# Coherent-potential self-energy of a one-band alloy

**Problem.** A fraction $x$ of the anion sites of a model ZnSe$_{1-x}$Te$_x$ carries Te (species A), the rest Se (species B). Find the coherent-potential self-energy through third order in the site-energy difference, the composition asymmetry of the scattering rate, and the current vertex correction. Evaluate the rate near the split-band limit.

**Premises and conventions.**

- One orbital per anion site represents the valence band. The site energies are $E_A$ with probability $x$ and $E_B$ with probability $1-x$, independently on each site, and $d=E_A-E_B$.
- The hopping is real and the same for all pairs of species. The ordered band $\varepsilon_{\mathbf k}$ is measured from its centre and is even in $\mathbf k$.
- Electron energies $E$ are measured from the mean site energy $\bar E=xE_A+(1-x)E_B$. The site energies are then $v_A=(1-x)d$ and $v_B=-xd$.
- $S$ is the self-energy without its constant part $\bar E$. Green functions are retarded unless marked otherwise.

## (a) Condition of zero mean t-matrix

The effective medium has $\bar G(\mathbf k,E)=1/(E-\varepsilon_{\mathbf k}-S)$ and the site Green function

$$F(E)=\frac1N\sum_{\mathbf k}\bar G(\mathbf k,E)=F_0(E-S),$$

where $F_0$ is the site Green function of the virtual crystal, for which $S=0$.

An atom with site energy $v$ embedded in the medium is a perturbation $v-S$ on one site. Summing repeated scattering on that site gives

$$t=(v-S)+(v-S)F(v-S)+\dots=\frac{v-S}{1-(v-S)F}.$$

The alloy Green function is $G=\bar G+\bar G T\bar G$, so $\langle G\rangle=\bar G$ requires $\langle T\rangle=0$. In the single-site approximation each $t$ is averaged independently of the wave incident on it, and the requirement becomes $\langle t\rangle=0$:

$$x\,\frac{v_A-S}{1-(v_A-S)F}+(1-x)\,\frac{v_B-S}{1-(v_B-S)F}=0 .$$

Multiply by both denominators. Since $xv_A+(1-x)v_B=0$, this leaves

$$-S-(v_A-S)(v_B-S)F=0 .$$

With $v_Av_B=-x(1-x)d^2$ and $v_A+v_B=(1-2x)d$,

$$S=\left[x(1-x)d^2+(1-2x)d\,S-S^2\right]F. \tag{1}$$

## (b) Expansion

The root of (1) that vanishes with $F$ is

$$S=\frac{2x(1-x)d^2F}{1-(1-2x)dF+\sqrt{1-2(1-2x)dF+d^2F^2}} .$$

To expand it, insert $S=x(1-x)d^2F+O(F^2)$ on the right of (1). The term linear in $S$ supplies the order $F^2$, while $S^2F$ is of order $F^3$. Hence

$$\boxed{S=x(1-x)d^2F+x(1-x)(1-2x)d^3F^2+O(d^4F^3)}$$

The square root has its branch points at $dF=(1-2x)\pm2i\sqrt{x(1-x)}$. Their squared modulus is $(1-2x)^2+4x(1-x)=1$, so the series in $dF$ converges for $|dF|<1$.

## (c) Rate and broken Nordheim symmetry

Take $E$ inside the virtual-crystal band and away from its van Hove singularities, so that $F_0$ is differentiable at $E$. Then $F=F_0(E)-F_0'(E)S+\dots$ with $S=O(d^2)$. Replacing $F$ by $F_0$ therefore changes $S$ only from order $d^4$ on.

For $S$ slowly varying in energy, the amplitude of a Bloch state decays as $e^{-\Delta t/\hbar}$ with $\Delta=-\operatorname{Im}S$. Its probability decays at the rate $\Gamma=2\Delta/\hbar$. The density of states per site and spin is $\rho_0=-\operatorname{Im}F_0/\pi$, and $\operatorname{Im}F_0^2=2\operatorname{Re}F_0\operatorname{Im}F_0$. Thus

$$\boxed{\Gamma=\frac{2\pi}{\hbar}x(1-x)d^2\rho_0\left[1+2(1-2x)d\operatorname{Re}F_0\right]+O(d^4)} \tag{2}$$

The first term is the Born rate, because $x(1-x)d^2$ is the variance of the site energy. It has the Nordheim symmetry $x\to1-x$. The second term changes sign under this exchange at fixed $d$ and fixed $E$, so to leading order

$$\frac{\Gamma(x)-\Gamma(1-x)}{\Gamma(x)+\Gamma(1-x)}=2(1-2x)d\operatorname{Re}F_0 .$$

Exchanging the names of the species sends $x\to1-x$ and $d\to-d$ together, and (2) is unchanged, as it must be.

## (d) Current vertex correction

Since the hopping is not random, the velocity operator is not random either. Its band value $v_{\mathbf k}=\hbar^{-1}\partial\varepsilon_{\mathbf k}/\partial k_x$ is odd in $\mathbf k$. For two complex energies $z_1,z_2$ off the real axis, $\langle T\rangle=0$ removes the terms with a single $T$:

$$\langle G_1vG_2\rangle=\bar G_1v\bar G_2+\bar G_1\langle T_1\bar G_1v\bar G_2T_2\rangle\bar G_2 .$$

Average the last bracket with the same single-site decoupling. A site at which only one of the two propagators scatters contributes $\langle t\rangle=0$. The remaining terms are successive joint scatterings, so the bracket is $\gamma\sum_n|n\rangle\langle n|$ with

$$\gamma=\lambda\left[s+(A-F_1F_2)\gamma\right],\qquad \lambda=\langle t_1t_2\rangle,$$

$$s=\frac1N\sum_{\mathbf k}v_{\mathbf k}\bar G_1(\mathbf k)\bar G_2(\mathbf k),\qquad A=\frac1N\sum_{\mathbf k}\bar G_1(\mathbf k)\bar G_2(\mathbf k).$$

The subtraction of $F_1F_2$ excludes immediate return to the same site, which $t$ already contains. Because $S$ does not depend on $\mathbf k$ and $\varepsilon_{\mathbf k}$ is even, $\bar G_1\bar G_2$ is even. With $v_{\mathbf k}$ odd, $s=0$. Each term of the scattering series obtained by iteration is proportional to $s$, so $\gamma=0$ and

$$\boxed{\langle G_1vG_2\rangle=\bar G_1v\bar G_2}$$

The zero-temperature Kubo–Greenwood conductivity, with spin included, is then

$$\sigma=\frac{2\pi\hbar e^2}{V}\sum_{\mathbf k}v_{\mathbf k}^2\left[-\tfrac1\pi\operatorname{Im}\bar G(\mathbf k,E)\right]^2 .$$

For small $\Delta$ the square bracket is a narrow Lorentzian in $\varepsilon_{\mathbf k}$, and

$$\int_{-\infty}^{\infty}\left[\frac{\Delta/\pi}{\epsilon^2+\Delta^2}\right]^2d\epsilon=\frac1{2\pi\Delta}.$$

The squared Lorentzian acts as a delta function of this weight. The conductivity therefore contains the relaxation time $\tau=\hbar/(2\Delta)=1/\Gamma$: the rate (2) is also the transport rate.

## (e) Illustration near the split-band limit

**Model.** Take the density of states $\rho_0(\varepsilon)=2\sqrt{w^2-\varepsilon^2}/(\pi w^2)$ with an assumed half-width $w=$ 1 eV. Inside the band it gives

$$F_0(E)=\frac{2}{w^2}\left(E-i\sqrt{w^2-E^2}\right),\qquad F_0(z)=\frac1{z-w^2F_0(z)/4}.$$

Hence $1/F=E-S-w^2F/4$. The condition $\langle t\rangle=0$ is equivalent to $\langle1/[1-(v-S)F]\rangle=1$, which becomes

$$F=\frac{x}{E-v_A-w^2F/4}+\frac{1-x}{E-v_B-w^2F/4}.$$

Put $f=wF/4$, $a=(E-v_A)/w$, $b=(E-v_B)/w$ and $c=xb+(1-x)a$. Clearing the denominators gives

$$f^3-(a+b)f^2+\left(ab+\tfrac14\right)f-\tfrac c4=0. \tag{3}$$

At $x=\tfrac12$ and $E=0$, the solution for $d<w$ is $f=-\tfrac i2\sqrt{1-d^2/w^2}$. The density of states at the centre vanishes as $d\to w$, which is the split-band limit at equal composition.

**Solution of (3).** When there is one real root $r$, the complex pair has the sum $\sigma_f=a+b-r$ and the product $p=ab+\tfrac14-r\sigma_f$. The retarded root is $f=\sigma_f/2-iq$ with $q=\sqrt{p-\sigma_f^2/4}$. From $S/w=E/w-1/(4f)-f$,

$$\Delta=wq\left(\frac1{4p}-1\right).$$

**Numbers.** Choose $E=$ 0.5 eV and the compositions $x=$ 0.2 and 0.8. The assumed site-energy differences are $d=$ 0.1 eV for weak disorder and $d=$ 0.9 eV near the split-band limit. The table lists $2\Delta=\hbar\Gamma$ in meV.

| $d$ (eV) | $x$ | Born term | two terms, (2) | full solution, (3) |
|---|---|---|---|---|
| 0.1 | 0.2 | 5.54 | 6.21 | 6.19 |
| 0.1 | 0.8 | 5.54 | 4.88 | 4.87 |
| 0.9 | 0.2 | 449 | 934 | 418 |
| 0.9 | 0.8 | 449 | −35.9 | 121 |

For weak disorder the two-term widths agree with the full solution within one percent. Near the split-band limit the full solution has $|dF|=$ 1.34 and 1.69 at the two compositions. Both exceed 1, so the series of part (b) does not converge there. Its two-term form even gives a negative width at $x=$ 0.8, which no decay rate can have.

The site-energy difference $d$ is varied in the plot of $2\Delta$ from the full solution of (3) and from the two terms of (2), with $E=$ 0.5 eV and $w=$ 1 eV held fixed. The two results merge at small $d$. With growing $d$ the two-term width rises far above the full solution at $x=$ 0.2, while at $x=$ 0.8 it turns over and falls below zero, where the full solution stays positive.

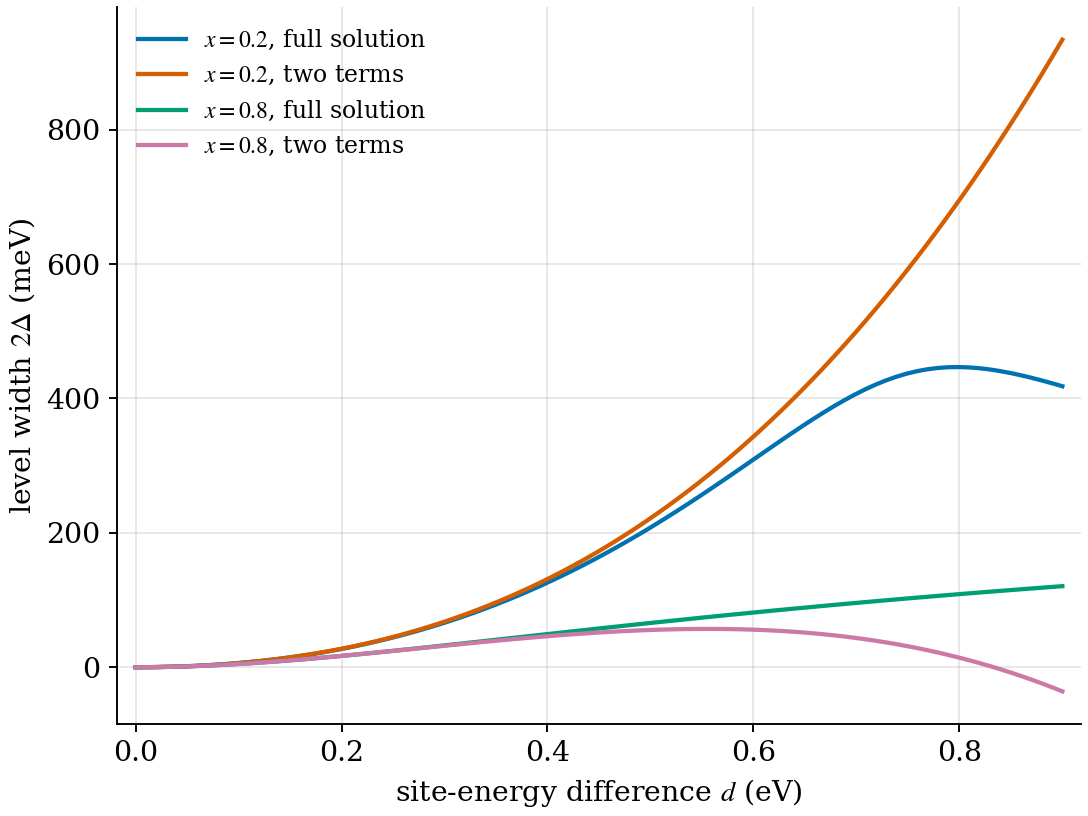

Equation (3) must then be used. It gives $\Gamma=$ 6.35 × 10¹⁴ s$^{-1}$ at $x=$ 0.2 and 1.83 × 10¹⁴ s$^{-1}$ at $x=$ 0.8. In this model the rate remains larger at the smaller Te fraction, the direction given by the first correction to Nordheim symmetry.